A virtual photon can be absorbed by a proton in a transverse or a longitudinal polarization state, and the ratio of the two cross sections, $R=\sigma_L/\sigma_T$, probes the constituents that absorb it. No experiment has a beam of such photons. What is counted is scattered leptons, at photon virtuality $Q^2$, Bjorken variable $x$ and inelasticity $y$, the fraction of its energy that the lepton loses in the target rest frame. For one-photon exchange, with the target mass neglected, the count, stripped of known kinematic factors, gives a reduced cross section $\sigma_r$ with

$$\frac{\sigma_r}{F_2}=(1-y)+\frac{y^2}{2}\,\frac{1}{1+R}.$$

The structure function $F_2$ is what $\sigma_r$ tends to at small $y$. Changing the beam energy at fixed $x$ and $Q^2$ changes $y$, so both parts of the ratio on the left can be measured.

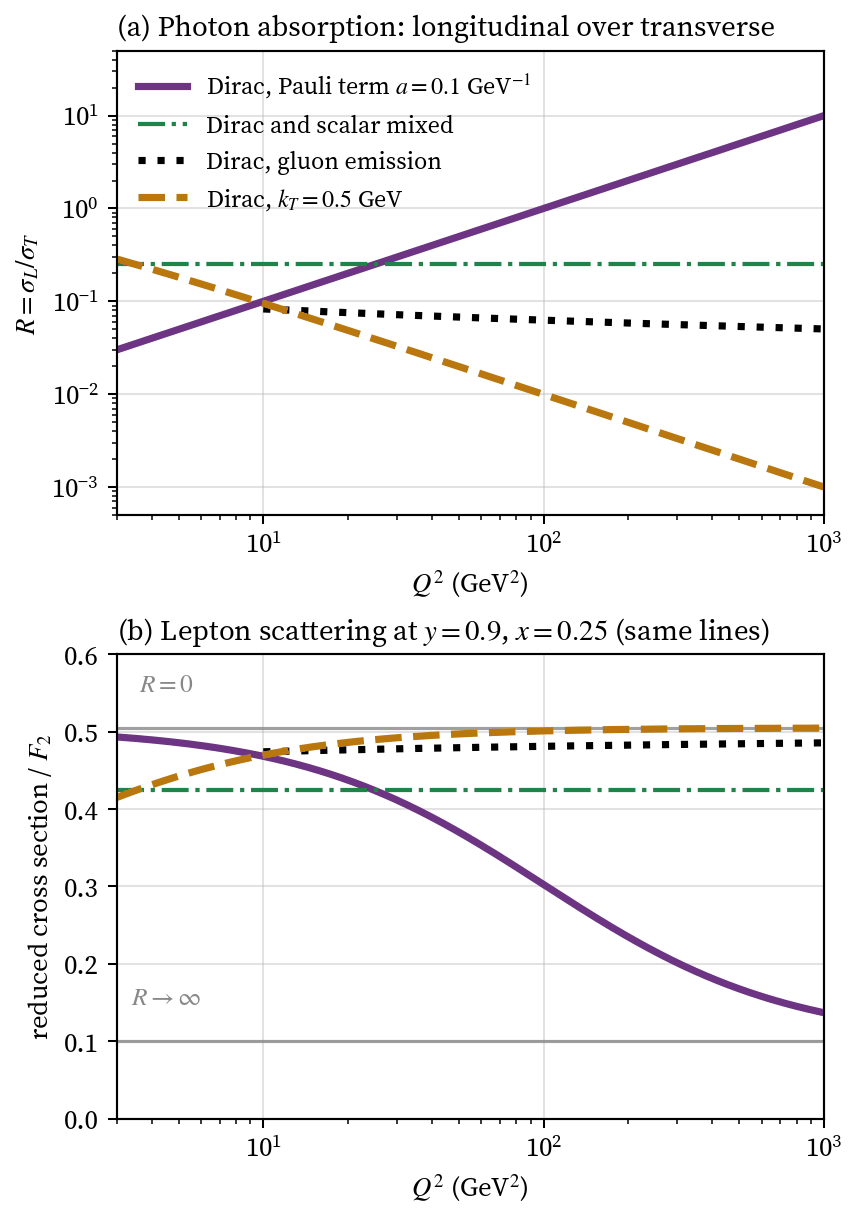

The factor $1/(1+R)$ equals $\sigma_T/(\sigma_T+\sigma_L)$, the transverse share of the absorption. This turns panel (b) into a ruler: the height of a curve above the lower grey line, divided by the distance between the grey lines, is that share. Find the $Q^2$ at which the purple curve lies midway between them, and go up to panel (a) at the same $Q^2$. The purple line there must read $R=1$, and it does.

The curves are model calculations. The purple one gives Dirac constituents a hypothetical constant Pauli coupling; the green one assumes a mixture of Dirac and scalar constituents, which real quarks are not. For the green line, a height of 0.42 gives a share of $0.32/0.405=0.79$, hence $R\approx0.27$. Compare this with its level in panel (a): the small difference comes from reading the height to two digits.

How such an error carries over depends on $R$ itself. Differentiating at $y=0.9$,

$$\delta R=\frac{(1+R)^2}{0.405}\;\delta\!\left(\frac{\sigma_r}{F_2}\right).$$

Suppose the ratio is known to 0.005. Near $R=0$ this means $\delta R\approx0.012$. At the right edge, the black dotted curve (gluon emission, to first order) has $R\approx0.05$, four such errors from zero. The orange curve (free massless constituents with transverse momentum $k_T$) keeps falling steadily in panel (a), but in panel (b) it merges with the upper grey line. The $Q^2$ at which it drops below 0.012 in panel (a) marks where this measurement can no longer tell it from $R=0$.

Read the other way, the same formula says how far $\sigma_r/F_2$ moves when $R$ changes by a small given percentage: the shift is proportional to $R/(1+R)^2$, which is largest at $R=1$. The purple curve shows this directly: since its $R$ is proportional to $Q^2$, equal steps along the logarithmic axis are equal relative changes of $R$, and the curve is steepest at the midway point you found. The lepton ratio responds most strongly to a relative change in $R$ when the two polarizations are absorbed equally.